# Self-boosting of an isolated NAND channel against its depletion layer

When both select transistors of a string are off, raising the word lines lifts the floating channel. The depletion layer beneath the channel widens as it rises, so its capacitance falls during the ramp. I want the final channel potential in closed form, with this change included. The route is to conserve charge between the two end states, which avoids choosing any fixed depletion capacitance.

## Premises and conventions

I measure potentials from the neutral interior of a p-type well at 0 V. The elementary charge is $q>0$, and charges and capacitances are per unit channel area. The premises are:

1. The well has uniform acceptor density $N$ and permittivity $\varepsilon$. Its depletion layer is one-dimensional, free of mobile carriers and sharply bounded. The electrons form a sheet at the surface.
2. All cells have the same area and the same two dielectrics, and the gates cover the whole channel strip. Direct capacitances between neighbouring cells and junction capacitances are left out of the model.
3. The inversion layer is connected from cell to cell and has come to internal equilibrium at both ends of the ramp. It therefore has one electron quasi-Fermi potential $V_{ch}$, counted positive when the channel is reverse biased against the well.
4. In inversion the surface potential is $s=V_{ch}+\psi$, with the same constant $\psi$ in every cell. Thus $\psi$ is the surface band bending in inversion at zero channel bias.
5. No electrons enter or leave the channel during the ramp, and none are generated or recombine. The charge on each floating gate is also fixed.
6. Every control gate rises by the same amount $\Delta V\ge 0$, counted from a moment at which the channel is already isolated and inverted.

The subscript 0 marks that initial moment. I take $s_0>0$ and define $u=\sqrt{s}=\sqrt{V_{ch}+\psi}$, which has the unit V$^{1/2}$.

## Charge in the depletion layer

Let $x$ run from the surface into the well. The ionised acceptors have charge density $-qN$, so Poisson's equation for the potential $\varphi$ reads

$$\frac{d^2\varphi}{dx^2}=\frac{qN}{\varepsilon},\qquad 0<x<W.$$

At the edge $x=W$ both the potential and the field vanish. Two integrations give

$$\varphi(x)=\frac{qN}{2\varepsilon}(W-x)^2.$$

Setting $\varphi(0)=s$ fixes the width,

$$W=\sqrt{\frac{2\varepsilon s}{qN}}=\sqrt{\frac{2\varepsilon}{qN}}\;u .$$

The magnitude of the depletion charge is $qNW$, or

$$Q_d=K u,\qquad K=\sqrt{2q\varepsilon N}.$$

Width and depletion charge are both linear in $u$. That is why I use $u$ as the unknown rather than the channel potential itself.

## The floating gate as a series capacitor

Let $C_T$ be the capacitance of the tunnel dielectric and $C_I$ that of the dielectric between the floating gate and the control gate. For cell $i$ the control gate is at $V_i$, the floating gate at $V_{F,i}$, and the stored charge is $Q_{F,i}$. The two gates are of the same material, and a constant $\phi$ describes the work-function offset between gate and well.

The floating-gate charge divides between its two faces:

$$Q_{F,i}=C_T(V_{F,i}-\phi-s)+C_I(V_{F,i}-V_i).$$

I solve this for $V_{F,i}$:

$$V_{F,i}=\frac{Q_{F,i}+C_T(\phi+s)+C_I V_i}{C_T+C_I}.$$

The charge on the face towards the channel is then

$$C_T(V_{F,i}-\phi-s)=C\left(V_i-\phi-s+\frac{Q_{F,i}}{C_I}\right),\qquad C=\frac{C_TC_I}{C_T+C_I}.$$

The effective gate-to-channel capacitance $C$ is the series combination, so it is smaller than either $C_T$ or $C_I$. The stored charge adds a constant to the gate voltage and leaves $C$ unchanged.

## Charge conservation

Let $n_i$ be the magnitude of the electron charge per area in cell $i$. By Gauss's law, the charge on the lower face of the floating gate balances the electrons and the acceptors:

$$n_i+K\sqrt{s}=C\left(V_i-\phi-s+\frac{Q_{F,i}}{C_I}\right).$$

I write this for the initial and the final state and subtract. The constants $\phi$ and $Q_{F,i}$ cancel:

$$\Delta n_i=C\left[\Delta V-(s-s_0)\right]-K(u-u_0).$$

The right-hand side is the same for every cell. Since the cells have equal areas, conservation of the total electron charge means $\sum_i\Delta n_i=0$, and with equal terms each one must vanish. The electrons therefore stay distributed as they were, even when the cells store different charges. A cell that is inverted at the start keeps its electron charge.

What remains is

$$C\left[\Delta V-(u^2-u_0^2)\right]=K(u-u_0).$$

The left side is the extra charge on the gate side, and the right side is the extra acceptor charge uncovered in the well. The number of electrons has dropped out.

## Solving for the boosted potential

I define the body factor

$$g=\frac{K}{C}=\frac{\sqrt{2q\varepsilon N}}{C},$$

also in V$^{1/2}$. Dividing the balance by $C$ and collecting terms gives

$$u^2+gu=u_0^2+gu_0+\Delta V.$$

Adding $g^2/4$ to both sides completes both squares:

$$\left(u+\frac g2\right)^2=\left(u_0+\frac g2\right)^2+\Delta V.$$

Because $u$ is a non-negative square root and $g>0$, the bracket on the left is positive. This selects the positive root:

$$\boxed{\,u=-\frac g2+\sqrt{\left(u_0+\frac g2\right)^2+\Delta V}\,},\qquad V_{ch}=u^2-\psi .$$

At $\Delta V=0$ the formula returns $u=u_0$, and $u$ increases with $\Delta V$.

The constant $\psi$ enters in two places: it sets $u_0$ from the initial channel potential, and it converts the final $u$ back to $V_{ch}$. The charge balance itself contains the surface potential alone. If the band bending ended at $\psi+\delta$, equally in all cells, the same $u$ would follow and $V_{ch}$ would be lower by $\delta$.

The inverse relation needs no root. Factoring the difference of the two end states gives the swing that reaches a chosen $u$:

$$\Delta V=(u-u_0)(u+u_0+g).$$

## The boosting ratio

I define the boosting ratio over the whole ramp as

$$B=\frac{V_{ch}-V_{ch,0}}{\Delta V}=\frac{u^2-u_0^2}{\Delta V}.$$

For $\Delta V>0$, inserting the factored swing cancels $u-u_0$:

$$B=\frac{u+u_0}{u+u_0+g}.$$

To read this as a capacitive divider, I first find the ratio for an infinitesimal step. Differentiating $u^2+gu$ with respect to the swing gives $(2u+g)\,du/d(\Delta V)=1$, hence

$$\frac{dV_{ch}}{d(\Delta V)}=\frac{2u}{2u+g}=\frac{C}{C+C_d},\qquad C_d=\frac{K}{2u}=\frac{\varepsilon}{W}.$$

The last equality follows from the expressions for $K$ and $W$. Each small step is thus an ordinary divider with the depletion capacitance of that moment.

The ratio for the whole ramp has the same form, with $2u$ replaced by $u+u_0$. Since $W$ is proportional to $u$, this amounts to

$$B=\frac{C}{C+\varepsilon/\overline W},\qquad \overline W=\frac{W_0+W}{2}.$$

So a linear divider gives the correct total boost if its depletion width is the arithmetic mean of the initial and final widths.

Because $y/(y+g)$ increases with $y$ and $2u_0<u+u_0<2u$, the ratio is bracketed:

$$\frac{2u_0}{2u_0+g}<B<\frac{2u}{2u+g}.$$

The lower bound is the divider frozen at the initial depletion capacitance. It underestimates the boost for every positive swing. The upper bound is the divider frozen at the final capacitance.

## Small gate-to-channel capacitance

A small $C$ means a large $g$. To see its effect at fixed $u_0$ and $\Delta V$, I differentiate the quadratic equation with respect to $g$:

$$(2u+g)\frac{\partial u}{\partial g}+u=u_0
\quad\Rightarrow\quad
\frac{\partial u}{\partial g}=-\frac{u-u_0}{2u+g}<0 .$$

A weaker coupling therefore lowers the boosted potential. The factored swing also gives

$$u-u_0=\frac{\Delta V}{u+u_0+g}<\frac{\Delta V}{g},$$

so $u\to u_0$ as $g\to\infty$. In that limit $gB\to 2u_0$, and the rise of the channel approaches

$$V_{ch}-V_{ch,0}\;\to\;\frac{2u_0}{g}\Delta V=\frac{C}{C_{d,0}}\Delta V .$$

The depletion layer then hardly widens, and the frozen divider becomes correct to leading order in $1/g$. At finite $g$ the widening contributes, and the boxed formula accounts for it.

## What a higher starting potential gains

Suppose the channel is isolated at a slightly higher $V_{ch,0}$, with $g$, $\psi$ and $\Delta V$ unchanged and all cells still inverted. From the quadratic equation, $(2u+g)\,du=(2u_0+g)\,du_0$. With $dV_{ch}=2u\,du$ and $dV_{ch,0}=2u_0\,du_0$,

$$S=\frac{\partial V_{ch}}{\partial V_{ch,0}}=\frac{u(2u_0+g)}{u_0(2u+g)}=\frac{2+g/u_0}{2+g/u}.$$

For $\Delta V>0$ we have $u>u_0$, so $S>1$. A small increase of the starting potential reappears enlarged at the end, because the ramp begins with a wider depletion layer and a smaller $C_d$. A divider with a fixed depletion capacitance would give $S=1$.

## Voltage across the tunnel dielectric

The boost serves to keep the tunnel dielectric from taking up the gate swing. Its voltage, apart from the constant offset, is $U_i=V_{F,i}-\phi-s$, and the charge balance reads $C_TU_i=n_i+Ku$. Since $n_i$ is unchanged,

$$\Delta U=\frac{K(u-u_0)}{C_T}=\frac{C}{C_T}\,g(u-u_0).$$

The balance divided by $C$ gives $g(u-u_0)=\Delta V-(u^2-u_0^2)=(1-B)\Delta V$, and so

$$\Delta U=\frac{C}{C_T}(1-B)\Delta V .$$

If the channel were instead held at $V_{ch,0}$ by a contact, $s$ would stay fixed and the same swing would give $\Delta U_{held}=(C/C_T)\Delta V$. Boosting reduces the increase by the factor $1-B$.

## Numerical illustration: a floating-gate string

I take a model string with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Acceptor density $N$ | 2 × 10¹⁷ cm$^{-3}$ |
| Relative permittivity of the well | 12 |
| Relative permittivity of both dielectrics | 4 |
| Tunnel dielectric thickness | 8 nm |
| Upper dielectric thickness | 14 nm |
| Band bending $\psi$ | 0.9 V |

Both dielectrics have the channel area. The given operating conditions are an initial channel potential of 1.0 V and a uniform swing of 8 V after isolation.

**Coupling.** The tunnel capacitance is 0.00443 F/m$^2$ and the upper one is 0.00253 F/m$^2$. In series they give $C=$ 0.00161 F/m$^2$. The body factor is $g=$ 1.621 V$^{1/2}$.

**Boost.** The initial value is $u_0=\sqrt{V_{ch,0}+\psi}=$ 1.378 V$^{1/2}$. The boxed formula gives $u=$ 2.766 V$^{1/2}$, and therefore

- a final channel potential $V_{ch}=$ 6.75 V,
- a rise of 5.75 V,
- a boosting ratio $B=$ 0.719.

**Depletion layer.** Its width grows from 112 nm to 225 nm. The divider frozen at the initial width would give a ratio of 0.630 and a rise of 5.04 V, which is 0.713 V too low. The divider frozen at the final width would give a ratio of 0.773, which is too high. The mean width of 169 nm reproduces $B$.

The boosting ratio is plotted against the gate swing $\Delta V$ for the model string, with the initial channel potential fixed at 1.0 V, for the full result and for dividers frozen at the initial and final widths of each ramp. All three ratios agree in the limit of a vanishing swing. As the swing grows, $B$ rises above the constant initial-width ratio but stays below the final-width one.

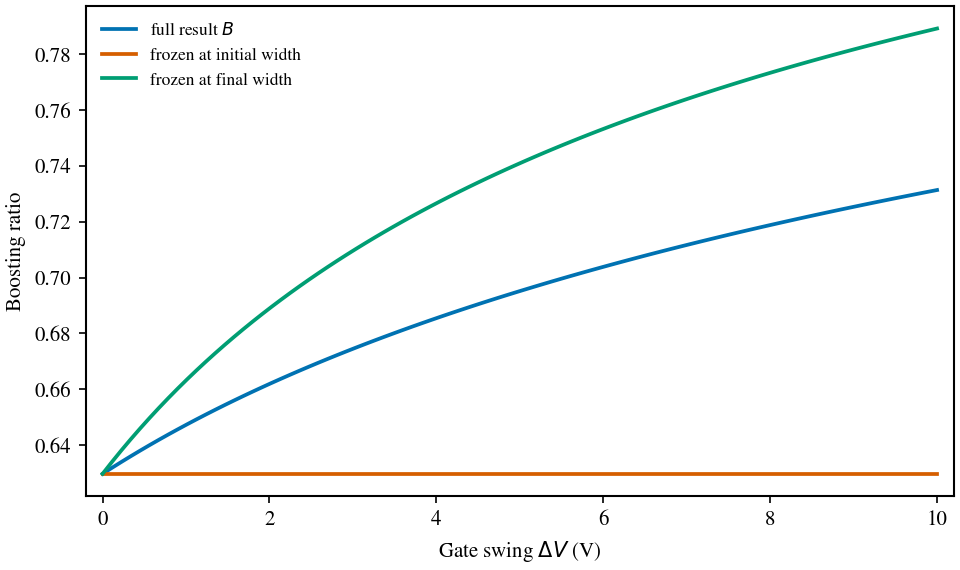

**Starting potential.** The sensitivity at this operating point is $S=$ 1.23, so a small increase of the initial potential raises the final one by 1.23 times that increase.

**Tunnel dielectric.** Its voltage increases by 0.818 V during the boost. With the channel held at its initial potential, the same swing would increase it by 2.91 V.

These values belong to the model string. They follow from a connected inversion layer with conserved electron charge, a common fixed $\psi$ and a uniform gate swing.